# Optimum fluorocarbon thickness for the initial activated rate

A flat SiO₂ surface carries a uniform fluorocarbon film of thickness $d$. At time $t=0$ an ion beam of constant flux and energy is switched on. The film supplies fluorine to the oxide, and the ions activate the reaction at the interface between film and oxide. The result to be derived reads

$$d^*=l\,\ln\!\left(1+\frac{L}{l}\right),$$

where $l>0$ is the length over which the fluorine supply saturates, $L>0$ is the length over which the activation decays, and $d^*$ is the thickness with the largest initial etch rate. Each comment below takes one line of the argument and supplies the steps behind it.

## Comments on the premises

> **Line 1.** "The initial rate depends on the thickness $d$."

The initial rate $R(d)$ is the speed at which the oxide surface recedes immediately after $t=0$. At that moment the ions have not yet thinned the film, so $d$ is the deposited thickness. The lengths $l$ and $L$ are taken to be independent of $d$. The beam is the same for every thickness compared, so a change of $d$ changes nothing but the film.

> **Line 2.** "The fluorine supply saturates as $S(d)=1-e^{-d/l}$."

Let $S$ be the fraction of oxide sites at the interface that have fluorine available when the beam starts. Imagine the film built up in thin layers. The premise is that a layer of thickness $dz$ supplies a site that is still unsupplied with probability $dz/l$, whatever the thickness $z$ already present. A site that is already supplied gains nothing from further fluorine. The unsupplied fraction is $1-S$, so

$$\frac{dS}{dz}=\frac{1-S}{l},\qquad S(0)=0 .$$

To integrate, multiply $1-S$ by $e^{z/l}$ and differentiate:

$$\frac{d}{dz}\Big[(1-S)\,e^{z/l}\Big]=e^{z/l}\left[-\frac{dS}{dz}+\frac{1-S}{l}\right]=0 .$$

The bracketed product keeps its value at $z=0$, which is 1. Hence $1-S(d)=e^{-d/l}$, which is the stated law. The length $l$ is therefore the inverse of the supply probability per unit thickness. It is a property of the supply, and it is not the thickness of a monolayer unless a further premise makes it so.

> **Line 3.** "The ion activation decays as $A(d)=e^{-d/L}$."

Let $A$ be the activation delivered to the interface, divided by its value without a film. The premise is that each layer $dz$ removes the fraction $dz/L$ of the activation that enters it. Then $dA/dz=-A/L$ with $A(0)=1$, and integration gives $A(d)=e^{-d/L}$.

The length $L$ belongs to the activation and need not equal the decay length of the ion energy. Suppose the mean energy falls as $E=E_0e^{-d/\Lambda}$ and the activation is proportional to $E^m$ with $m>0$. Then

$$A=\left(\frac{E}{E_0}\right)^m=e^{-md/\Lambda},\qquad L=\frac{\Lambda}{m}.$$

For activation proportional to the square root of the energy, $m=1/2$ and $L=2\Lambda$. Putting $\Lambda$ in the place of $L$ would then halve the decay length in the formula.

> **Line 4.** "The rate is the product of supply and activation."

Let $J$ be the ion flux, $Y_0$ the mean number of activation events per ion at an interface without attenuation, and $\Omega$ the oxide volume removed by one successful event. The activation events per area and time are then $JY_0A$. Two premises turn this number into a rate:

- An event removes the volume $\Omega$ if it falls on a supplied site, and removes nothing otherwise.
- The positions of the events are statistically independent of the positions of the supplied sites.

By the second premise the fraction $S$ of the events falls on supplied sites. Hence

$$R(d)=R_0\,S(d)\,A(d)=R_0\left(1-e^{-d/l}\right)e^{-d/L},\qquad R_0=\Omega JY_0 .$$

The dimension is volume per area and time, which is a speed. The prefactor $R_0$ would be the rate with every site supplied and no attenuation. It does not contain $d$, so it sets the height of the curve and leaves the position of its maximum unchanged.

## Comments on the maximum

> **Line 5.** "Setting the derivative to zero gives $d^*$."

Write $f=R/R_0$. The product rule gives

$$f'(d)=\frac{1}{l}\,e^{-d/l}e^{-d/L}-\frac{1}{L}\left(1-e^{-d/l}\right)e^{-d/L}.$$

The first term is the gain in supply, and the second is the loss in activation. Collecting the terms with $e^{-d/l}$ inside a common factor gives

$$f'(d)=e^{-d/L}\left[\left(\frac1l+\frac1L\right)e^{-d/l}-\frac1L\right].$$

The factor $e^{-d/L}$ is positive at every finite thickness, so the derivative vanishes where the bracket does. Multiplying the bracket by $L\,e^{d/l}$ yields

$$e^{d/l}=L\left(\frac1l+\frac1L\right)=1+\frac{L}{l}.$$

The right side exceeds 1, so its logarithm is positive, and $d^*=l\ln(1+L/l)$ is an admissible thickness.

> **Line 6.** "This stationary point is the maximum."

A vanishing derivative alone does not show this. The bracket in $f'$ decreases strictly with $d$, because $e^{-d/l}$ does. At $d=0$ it equals $1/l$, which is positive. For $d\to\infty$ it tends to $-1/L$, which is negative. It therefore changes sign once, from plus to minus, at $d^*$. The rate rises strictly for $0\le d<d^*$ and falls strictly for $d>d^*$, so $d^*$ is the single global maximum on $d\ge 0$.

The end points agree with this. At $d=0$ there is no fluorine and $f=0$. For $d\to\infty$ there is no activation and $f\to0$.

> **Line 7.** "The optimum balances supply against activation."

The balance concerns relative changes, not the values of $S$ and $A$. Since $f=SA$,

$$\frac{f'}{f}=\frac{S'}{S}+\frac{A'}{A}=\frac{1}{l\left(e^{d/l}-1\right)}-\frac1L .$$

At the optimum the fractional gain in supply per unit thickness equals the fractional loss in activation, $1/L$. Setting the right side to zero gives $e^{d/l}-1=L/l$, which is the former condition again.

The point where the curves $S$ and $A$ cross is a different condition. A single case proves it. For $L=2l$ the optimum has $e^{-d^*/l}=1/3$, so $S=2/3$, while $A=e^{-d^*/(2l)}=1/\sqrt3$. The two values differ, so the crossing lies elsewhere.

> **Line 8.** "The largest initial rate follows by substitution."

Let $q=L/l$. At the optimum $e^{-d^*/l}=1/(1+q)$, and therefore

$$S(d^*)=\frac{q}{1+q}=\frac{L}{l+L}.$$

Since $d^*/L=\ln(1+q)/q$, the activation is $A(d^*)=(1+q)^{-1/q}$. The product is

$$\frac{R(d^*)}{R_0}=q\,(1+q)^{-1-1/q}.$$

The best film leaves the fraction $l/(l+L)$ of the sites without fluorine. Supplying more of them would cost more activation than it gains.

## Comments on the limits

> **Line 9.** "The optimum tends to $L$ when $l$ is much larger than $L$."

It may seem that the optimum should grow without bound with $l$, since $l$ stands in front of the logarithm. The logarithm shrinks at the same time. For $t>0$ one has $1-t<1/(1+t)<1$, because $1/(1+t)-(1-t)=t^2/(1+t)>0$. Integrating from 0 to $q$ gives

$$q-\frac{q^2}{2}<\ln(1+q)<q .$$

Multiplication by $l$, with $q=L/l$, gives

$$L\left(1-\frac{L}{2l}\right)<d^*<L .$$

The right inequality holds for every ratio of the lengths, so the optimum is thinner than $L$ in each case. The left one closes the gap as $L/l\to0$, and $d^*\to L$ at fixed $L$.

The same limit can be read from the rate. For $d\ll l$ the supply is $S\approx d/l$ to first order, and $f\approx(d/l)e^{-d/L}$ has its maximum at $d=L$. The height in this limit follows from line 8: since $(1+q)^{1/q}\to e$, the largest value of $f$ approaches $L/(e\,l)$. The optimum thickness stays finite while the rate at it tends to zero.

> **Line 10.** "In the opposite limit the optimum is small."

Small compared with which length? For $l\ll L$, $q$ is large, and

$$\frac{d^*}{l}=\ln(1+q)\to\infty,\qquad \frac{d^*}{L}=\frac{\ln(1+q)}{q}\to0 .$$

The optimum film is many saturation lengths thick and yet a small part of a decay length. Supply is then nearly complete and activation nearly unattenuated: both factors in line 8 tend to 1, and so does $R(d^*)/R_0$.

> **Line 11.** "The optimum depends on both lengths."

Differentiating $d^*=l\ln(1+L/l)$ gives

$$\frac{\partial d^*}{\partial L}=\frac{l}{l+L},\qquad \frac{\partial d^*}{\partial l}=\ln\!\left(1+\frac Ll\right)-\frac{L}{l+L}.$$

The first is positive. The second is positive too, because for $0<t<q$ the integrand of $\ln(1+q)=\int_0^q dt/(1+t)$ exceeds $1/(1+q)$, so the logarithm exceeds $q/(1+q)=L/(l+L)$. A slower saturation and a slower decay of activation both call for a thicker film.

## Comments on deviations and extensions

> **Line 12.** "Near the optimum the rate is insensitive to thickness."

The statement needs a scale. Let the film have the thickness $d^*+\delta\ge0$. Inserting $e^{-(d^*+\delta)/l}=e^{-\delta/l}/(1+q)$ into $f$ and dividing by $f(d^*)$ gives

$$\frac{R(d^*+\delta)}{R(d^*)}=e^{-\delta/L}\;\frac{1+q-e^{-\delta/l}}{q}.$$

For small $\delta$ the second derivative of $\ln f$ suffices. Differentiating the expression in line 7 once more and inserting $e^{d^*/l}=1+q$ yields

$$(\ln f)''(d^*)=-\frac{1}{l^2}\,\frac{e^{d^*/l}}{\left(e^{d^*/l}-1\right)^2}=-\frac{1+q}{L^2}.$$

The fractional loss is thus $(1+q)\,\delta^2/(2L^2)$ to second order. The scale of the tolerance is $L/\sqrt{1+q}$.

Errors of opposite sign do not cost the same. The slope $u=(\ln f)'$ contains $1/(e^{d/l}-1)=\sum_{n\ge1}e^{-nd/l}$, a sum of strictly convex functions, so $u$ is strictly convex. With $u(d^*)=0$ this means $u(d^*+s)+u(d^*-s)>0$ for $0<s<d^*$. Integration over $s$ from 0 to $\delta$, with $0<\delta<d^*$, gives

$$\ln f(d^*+\delta)-\ln f(d^*-\delta)>0 .$$

A film that is too thick by $\delta$ therefore etches faster at the start than one that is too thin by $\delta$.

> **Line 13.** "Without fluorine the ions remove nothing."

This premise entered in line 4 and can be relaxed. Let an event on an unsupplied site remove the volume $\sigma\Omega$, with $0\le\sigma<1$. The mean volume per event is then $\Omega[S+\sigma(1-S)]$, and

$$\frac{R}{R_0}=\left[1-(1-\sigma)e^{-d/l}\right]e^{-d/L}.$$

The derivative has the same form as before, with $e^{-d/l}$ multiplied by $1-\sigma$. Its zero lies at

$$d^*_\sigma=l\,\ln\!\left[(1-\sigma)\left(1+\frac Ll\right)\right].$$

This is positive if $\sigma<L/(l+L)$. For larger $\sigma$, and at equality, the derivative is negative for all $d>0$, and the largest initial rate belongs to the bare oxide. A film can thus raise the initial rate when the synergy is strong enough, that is, when removal without fluorine is weak enough. For $\sigma=0$ the original result returns.

> **Line 14.** "The best initial rate gives the best cycle."

This does not follow. Add three premises: the ions thin the film at constant speed $v$, nothing is redeposited, and the momentary rate is $R_0f(z)$ at the momentary thickness $z$. Let the ion step last long enough to remove the film thickness $w$. For $d\ge w$ the oxide removed in the step is

$$H(d)=\frac{R_0}{v}\int_{d-w}^{d}f(z)\,dz,\qquad H'(d)=\frac{R_0}{v}\,\big[f(d)-f(d-w)\big].$$

For $d<w$ the film runs out, bare oxide has $f(0)=0$, and $H=(R_0/v)\int_0^d f\,dz$ still grows with $d$. The maximum therefore has $d\ge w$. Write $f=e^{-d/L}-e^{-d/\lambda}$ with $1/\lambda=1/l+1/L$. Then

$$f(d)-f(d-w)=e^{-d/L}\left[e^{-d/l}\left(e^{w/\lambda}-1\right)-\left(e^{w/L}-1\right)\right].$$

The bracket decreases with $d$ and vanishes at

$$d_w=l\,\ln\frac{e^{w/\lambda}-1}{e^{w/L}-1}.$$

This thickness exceeds $w$, because $e^{w/\lambda}-1>e^{w/l}(e^{w/L}-1)=e^{w/\lambda}-e^{w/l}$. At $d_w$ the rates at the start and at the end of the step are equal. Since $f$ rises up to $d^*$ and falls beyond it, $d_w-w<d^*<d_w$. The step gives most when its thickness range straddles $d^*$. For $w\to0$ the ratio in the logarithm tends to $L/\lambda=1+L/l$, and $d_w\to d^*$.

If the ion step instead lasts until each film is consumed, the removed oxide is $(R_0/v)\int_0^d f\,dz$. It increases with $d$ towards

$$\frac{R_0}{v}\int_0^\infty f\,dz=\frac{R_0}{v}\,(L-\lambda)=\frac{R_0}{v}\,\frac{L^2}{l+L},$$

and no finite thickness is optimal. The word "initial" in the result is therefore a condition and cannot be dropped.

## Numerical illustration

> **Line 15.** "Insert the two lengths."

Take a model of a fluorocarbon film on SiO₂ with the assumed lengths $l$ = 0.3 nm and $L$ = 0.6 nm. The values below belong to this model. The ratio is $L/l$ = 2, and the optimum thickness is

$d^*$ = 0.3 nm × ln(1 + 2) = 0.330 nm.

The table compares it with films thinner and thicker by 0.1 nm, and with a film of thickness $L$, the value that belongs to the limit $l\gg L$.

| Film | $d$ (nm) | $S$ | $A$ | $R/R_0$ | $R/R(d^*)$ |
|---|---|---|---|---|---|
| too thin | 0.230 | 0.535 | 0.682 | 0.365 | 0.948 |
| optimum | 0.330 | 0.667 | 0.577 | 0.385 | 1 |
| too thick | 0.430 | 0.761 | 0.489 | 0.372 | 0.966 |
| $d=L$ | 0.6 | 0.865 | 0.368 | 0.318 | 0.826 |

The thin film loses more than the thick one, as line 12 requires. The film of thickness $L$ has a lower initial rate than the optimum because $d^*<L$ for every ratio of the lengths (line 9) and the rate falls strictly beyond $d^*$ (line 6).

The supply $S$, the activation $A$ and their product, the initial rate $R/R_0$, are plotted against the film thickness $d$ for $l$ = 0.3 nm and $L$ = 0.6 nm. The rate has its single maximum at $d^*$, and it falls more gently on the thick side than on the thin side. The curves of $S$ and $A$ cross at a thickness below $d^*$, so their crossing does not mark the optimum.

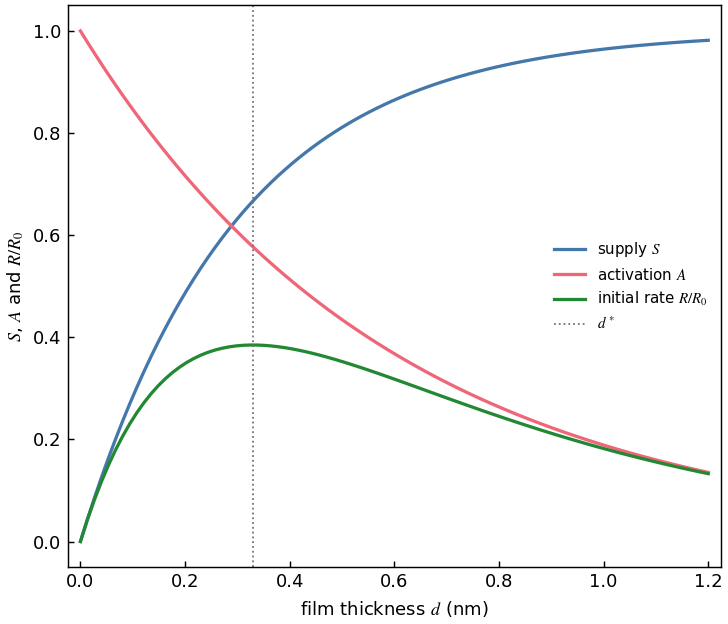

If the ion step removes an assumed film thickness $w$ = 0.2 nm, line 14 gives $d_w$ = 0.441 nm for the largest removal in the step. This is thicker than $d^*$, and the film left at the end, 0.241 nm, is thinner than $d^*$.